# Largest safe bias step from the Newton–Kantorovich theorem

## Statement

**Premises and conventions.** A discretised device has $n$ real unknowns $x$ and one applied bias $V$. Its equations are

$$F(x;V)=G(x)-V\,b=0, \tag{1}$$

with $G$ continuously differentiable on an open set $\mathcal D\subset\mathbb R^n$ and a constant vector $b\neq 0$. The Jacobian $J(x)=G'(x)$ therefore does not depend on $V$. One norm $\|\cdot\|$ is chosen on $\mathbb R^n$, and matrices carry the norm it induces.

At bias $V_0$ the solution $x_0$ is known, so $G(x_0)=V_0b$, and $J_0=J(x_0)$ is invertible. Define the sensitivity

$$s=J_0^{-1}b=\left.\frac{dx}{dV}\right|_{V_0}. \tag{2}$$

On the closed ball $B_r=\{x:\|x-x_0\|\le r\}\subset\mathcal D$ there is a constant $w>0$ with

$$\|J_0^{-1}(J(y)-J(x))\|\le w\,\|y-x\|\qquad\text{for all }x,y\in B_r. \tag{3}$$

**Result.** Newton's method for the bias $V_0+\Delta V$ is started at the old solution $x_0$. Let

$$\eta=\|s\|\,|\Delta V|,\qquad h=w\,\eta,\qquad t_*=\frac{1-\sqrt{1-2h}}{w}. \tag{4}$$

If

$$h=w\left\|\frac{dx}{dV}\right\||\Delta V|\le\frac12\quad\text{and}\quad t_*\le r, \tag{5}$$

then all iterates exist, stay in $B_r$ and converge to a solution $x_*$ of $F(x;V_0+\Delta V)=0$ with $\|x_*-x_0\|\le t_*$. The largest step that satisfies (5) is

$$|\Delta V|_{\max}=\begin{cases}\dfrac{1}{2w\|s\|}, & wr\ge 1,\\ \dfrac{r-wr^2/2}{\|s\|}, & wr<1.\end{cases} \tag{6}$$

The number $1/2$ in (5) cannot be replaced by a larger one in a theorem that uses $w$ and $\|s\|$ alone. For $h<1/2$ the solution $x_*$ lies on the continuous solution curve through $x_0$.

**How bias enters linearly.** Take a drift-diffusion discretisation whose unknowns are the potential and the carrier densities. Let the rows of the biased contact read $\psi_c-\psi_c^0-V=0$, let the densities at the contacts be fixed, and let no other row contain $V$. Then (1) holds, and $b$ has the entry 1 in those potential rows and 0 elsewhere.

**Affine invariance.** Multiplying (1) by an invertible matrix $M$ replaces $J$ by $MJ$ and $b$ by $Mb$. The products $J_0^{-1}J(x)$ and $J_0^{-1}b$ are unchanged, so $w$, $s$ and (6) do not depend on how the equations are scaled or combined.

## Proof of convergence

**The first correction.** Since $J_0$ is invertible, the implicit function theorem gives a differentiable solution curve $x(V)$ near $V_0$. Differentiating $G(x(V))=Vb$ gives $J_0\,dx/dV=b$, which is (2). At the new bias the old solution leaves the residual

$$F(x_0;V_0+\Delta V)=G(x_0)-V_0b-\Delta V\,b=-\Delta V\,b .$$

The first Newton correction is therefore

$$x_1-x_0=-J_0^{-1}F(x_0;V_0+\Delta V)=\Delta V\,s,\qquad \|x_1-x_0\|=\eta. \tag{7}$$

For $\Delta V=0$ nothing remains to be shown. Let $\eta>0$ from here on.

**A scalar comparison problem.** Consider

$$p(t)=\tfrac w2t^2-t+\eta,\qquad t_0=0,\qquad t_{k+1}=t_k-\frac{p(t_k)}{p'(t_k)}. \tag{8}$$

For $h\le1/2$ the smaller root of $p$ is $t_*\le 1/w$. On $[0,t_*)$ one has $p>0$ and $p'(t)=wt-1<0$. If $t_k$ lies in this interval, strict convexity gives

$$0=p(t_*)>p(t_k)+p'(t_k)(t_*-t_k).$$

Division by the negative $p'(t_k)$ yields $t_{k+1}-t_k<t_*-t_k$. Hence $t_k<t_{k+1}<t_*$, and the sequence converges. Because $p(t_k)=-p'(t_k)(t_{k+1}-t_k)$ and $|p'|\le1$ on the interval, $p$ vanishes at the limit, which is therefore $t_*$.

The linear part of $p$ about $t_k$ vanishes at $t_{k+1}$, so $p(t_{k+1})=\frac w2(t_{k+1}-t_k)^2$ and

$$t_{k+2}-t_{k+1}=\frac{\frac w2(t_{k+1}-t_k)^2}{1-wt_{k+1}}. \tag{9}$$

**Newton steps are bounded by scalar steps.** The claim is

$$\|x_{k+1}-x_k\|\le t_{k+1}-t_k . \tag{10}$$

For $k=0$ it is (7), because $t_1=\eta$. Suppose it holds up to some $k$. Summing the steps gives $\|x_j-x_0\|\le t_j<t_*\le r$ for all $j\le k+1$, so these iterates lie in $B_r$.

*Invertibility.* By (3),

$$\|J_0^{-1}J(x_{k+1})-1\|\le w\,t_{k+1}<1 .$$

The Neumann series then shows that $J(x_{k+1})$ is invertible and

$$\|J(x_{k+1})^{-1}J_0\|\le\frac1{1-wt_{k+1}}. \tag{11}$$

*Residual.* Let $d=x_{k+1}-x_k$. The Newton equation is $F(x_k)+J(x_k)d=0$, with $F$ taken at the new bias. The segment from $x_k$ to $x_{k+1}$ lies in the convex ball $B_r$, so

$$F(x_{k+1})=F(x_{k+1})-F(x_k)-J(x_k)d=\int_0^1[J(x_k+\theta d)-J(x_k)]\,d\;d\theta .$$

Applying $J_0^{-1}$ and (3) gives

$$\|J_0^{-1}F(x_{k+1})\|\le\int_0^1 w\theta\|d\|^2d\theta=\frac w2\|d\|^2. \tag{12}$$

*Next step.* From (11), (12), the induction hypothesis and (9),

$$\|x_{k+2}-x_{k+1}\|\le\frac{\frac w2(t_{k+1}-t_k)^2}{1-wt_{k+1}}=t_{k+2}-t_{k+1}.$$

This proves (10). Since $t_k$ converges, $x_k$ is a Cauchy sequence with a limit $x_*$ in $B_r$. The right side of (12) tends to zero, so $F(x_*;V_0+\Delta V)=0$. Summing (10) from $k$ onwards gives the error bound

$$\|x_*-x_k\|\le t_*-t_k. \tag{13}$$

**The largest step.** If $wr\ge1$, then $t_*\le1/w\le r$, and (5) reduces to $\eta\le1/(2w)$. If $wr<1$, then $t_*\le r$ means $\sqrt{1-2w\eta}\ge1-wr>0$. Squaring gives $\eta\le r-wr^2/2$. This implies $h\le1/2$, because

$$\frac1{2w}-\left(r-\frac{wr^2}2\right)=\frac{(1-wr)^2}{2w}\ge0 .$$

Division by $\|s\|$ gives (6).

**The same solution curve.** Let $h<1/2$, so that $q=wt_*<1$. For $|v|\le|\Delta V|$ define

$$T_v(x)=x-J_0^{-1}[G(x)-(V_0+v)b].$$

On the ball of radius $t_*$ its derivative $J_0^{-1}(J_0-J(x))$ has norm at most $q$. Hence $T_v$ has at most one fixed point there. The convergence result applied to the step $v$ supplies one, $x(v)$. Subtracting the fixed-point equations for $v$ and $v'$ gives $\|x(v)-x(v')\|\le q\|x(v)-x(v')\|+\|s\||v-v'|$. So $x(v)$ is continuous and joins $x_0$ to $x_*$.

**The number 1/2.** Take one unknown, $G(x)=x-wx^2/2$, $b=1$, $V_0=0$, $x_0=0$. Then $J_0=1$, $s=1$, and (3) holds with equality on every ball. The maximum of $G$ is $1/(2w)$, reached at $x=1/w$. For $\Delta V>1/(2w)$, that is $h>1/2$, there is no real solution to which Newton's method could converge.

## Application to a discretised diode

**Model.** A junction is divided into equal segments that lie under a resistive layer contacted at one edge. The other side of the junction is grounded. Segment $i$ has junction voltage $u_i$ and carries $I_i=I_s\exp(u_i/V_T)$, with $V_T=k_BT/q$ and $q$ here the elementary charge. Neighbouring nodes, and the contact and node 1, are joined by equal resistances $R$. Current balance at each node, multiplied by $R$, reads

$$Au+R\,I(u)=V\,b. \tag{14}$$

For three segments,

$$A=\begin{pmatrix}2&-1&0\\-1&2&-1\\0&-1&1\end{pmatrix},\qquad b=\begin{pmatrix}1\\0\\0\end{pmatrix}.$$

Let $\mathbf 1$ be the vector of ones. Then $A\mathbf 1=b$, the off-diagonal entries of $A$ are not positive, and $b\ge0$ entrywise. The derivation below uses these three properties and the exponential law. The norm is the maximum norm.

**Result for the diode.** Let $\sigma=\max_i s_i$ and $\kappa=1-\min_i s_i$, and let $\rho>0$ solve

$$\kappa\,e^{\rho}\rho\left(1+\frac\rho2\right)=1. \tag{15}$$

The largest step that (6) allows for any choice of the radius $r$ is

$$|\Delta V|_{\max}=\frac{V_T}{\sigma}\,\frac{\rho(1+\rho)}{2+\rho}. \tag{16}$$

**Sensitivity and Lipschitz constant.** At the known solution $u^{(0)}$ let $g_i=RI_i/V_T>0$ and $D=\mathrm{diag}(g_i)$. Then $J_0=A+D$, with row sums $b_i+g_i>0$.

If $J_0z\ge0$ entrywise, then $z\ge0$. To see this, let $z_m$ be the smallest entry and suppose $z_m<0$. Since off-diagonal entries are not positive, $(J_0z)_m\le(b_m+g_m)z_m<0$, a contradiction. Applied to $z$ and $-z$ with $J_0z=0$, this shows that $J_0$ is invertible. It also shows that $J_0^{-1}$ has no negative entries. Therefore $s=J_0^{-1}b\ge0$, and

$$J_0^{-1}D\mathbf 1=J_0^{-1}(J_0\mathbf 1-A\mathbf 1)=\mathbf 1-s. \tag{17}$$

The left side is positive in every entry, because no row of $J_0^{-1}$ is zero. Hence $0\le s_i<1$ and $0<\kappa\le1$. Since $J_0^{-1}D$ has no negative entries, its maximum norm is its largest row sum, $\kappa$.

For $x,y\in B_r$ the difference $J(y)-J(x)$ equals $D$ times a diagonal matrix with entries $e^{(y_i-u_i^{(0)})/V_T}-e^{(x_i-u_i^{(0)})/V_T}$. By the mean value theorem each is at most $e^{r/V_T}|y_i-x_i|/V_T$ in magnitude. So (3) holds with

$$w(r)=\frac{\kappa}{V_T}\,e^{r/V_T}. \tag{18}$$

No smaller constant serves on $B_r$: for $y=u^{(0)}+r\mathbf 1$ and $x=y-\epsilon\mathbf 1$ the quotient in (3) tends to $w(r)$ as $\epsilon\to0$.

**Choice of the radius.** Write $\rho=r/V_T$ and $\delta=\sigma|\Delta V|/V_T$. Then (6) becomes

$$\delta_{\max}(\rho)=\begin{cases}\rho-\frac\kappa2\rho^2e^\rho,&\kappa\rho e^\rho<1,\\ \dfrac{e^{-\rho}}{2\kappa},&\kappa\rho e^\rho\ge1.\end{cases}$$

The two branches meet at the value $\rho/2$, and the second decreases. The first has the derivative $1-\kappa e^\rho(\rho+\rho^2/2)$, which falls from 1 at $\rho=0$ to $-\rho/2$ at the meeting point. Its single zero is (15) and marks the maximum. There $\frac\kappa2\rho^2e^\rho=\rho/(2+\rho)$, so $\delta_{\max}=\rho(1+\rho)/(2+\rho)$, which is (16).

At this optimum

$$h=\kappa e^\rho\delta_{\max}=\frac{2(1+\rho)}{(2+\rho)^2}<\frac12, \tag{19}$$

because $(2+\rho)^2=4(1+\rho)+\rho^2$. The step is thus limited by the requirement $t_*\le r$.

**A step for every operating point.** The left side of (15) increases with both $\kappa$ and $\rho$, so $\rho$ is smallest at $\kappa=1$. The fraction in (16) increases with $\rho$, and $\sigma<1$. Hence the step

$$|\Delta V|=V_T\frac{\rho_1(1+\rho_1)}{2+\rho_1},\qquad e^{\rho_1}\rho_1\left(1+\frac{\rho_1}2\right)=1, \tag{20}$$

satisfies (5) at every solution of (14). It is proportional to $T$.

## Numerical illustration at 77 K

The three-segment model represents a silicon diode at 77 K, where $V_T=$ 6.635 mV. The assumed operating point has a voltage drop $RI_3=$ 1 mV across the last resistance. The results are those of this model.

**Operating point.** The last two rows of (14) give $u_2-u_3=RI_3$ and $u_1-u_2=R(I_2+I_3)$. With the exponential law,

$$RI_2=RI_3\,e^{RI_3/V_T},\qquad RI_1=RI_2\,e^{R(I_2+I_3)/V_T}.$$

This gives $RI_2=$ 1.16 mV and $RI_1=$ 1.61 mV. The saturation current $I_s$ is not needed, since $J_0$ contains $RI_i/V_T$ alone.

**Sensitivity.** Solving $(A+D)s=b$ gives $s_1=$ 0.677, $s_2=$ 0.518 and $s_3=$ 0.450. Hence $\sigma=$ 0.677 and $\kappa=$ 0.550.

**Safe step.** Equation (15) gives $\rho=$ 0.684, a ball of radius $r=$ 4.54 mV. On it $w=$ 164 V$^{-1}$ and $h=$ 0.468. Equation (16) gives

$$|\Delta V|_{\max}=4.21\ \text{mV}.$$

The step (20), valid at every operating point of the model, is 1.95 mV. Inserting $w(0)$, the constant for a ball of zero radius, into $w\sigma|\Delta V|=1/2$ would give 8.92 mV. That value exceeds the step allowed by (5), because $w(0)$ does not bound the Jacobian's variation over a ball that contains the iterates.

The limit set by $h\le1/2$ alone is compared with the largest step allowed by (6), both as functions of the ball radius $r$ at 77 K and $RI_3=$ 1 mV. The first falls as the ball grows, because $w(r)$ increases. The second rises to its maximum of 4.21 mV at $r=$ 4.54 mV, where it still lies below the first, and joins it at $wr=1$, that is at $r=$ 5.37 mV.

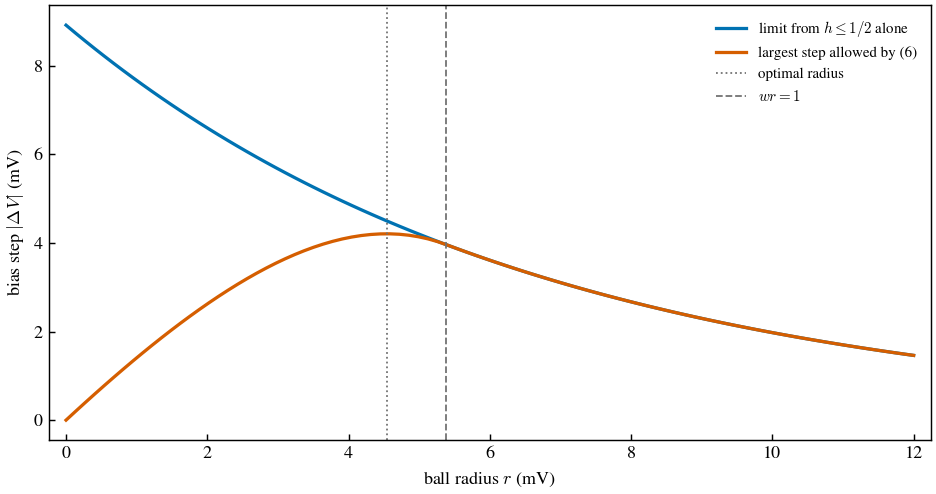

**Newton iterates.** The bias is raised by $|\Delta V|_{\max}$ and the iteration starts at the old solution. The error is compared with the bound (13):

| $k$ | $\lVert x_*-x_k\rVert$ (mV) | $t_*-t_k$ (mV) |
|---|---|---|
| 0 | 2.70 | 4.54 |
| 1 | 0.191 | 1.69 |
| 2 | 0.00157 | 0.441 |

Each error lies below its bound. For this model diode at 77 K, the largest bias step guaranteed by (5) is 4.21 mV, or 0.634 $V_T$.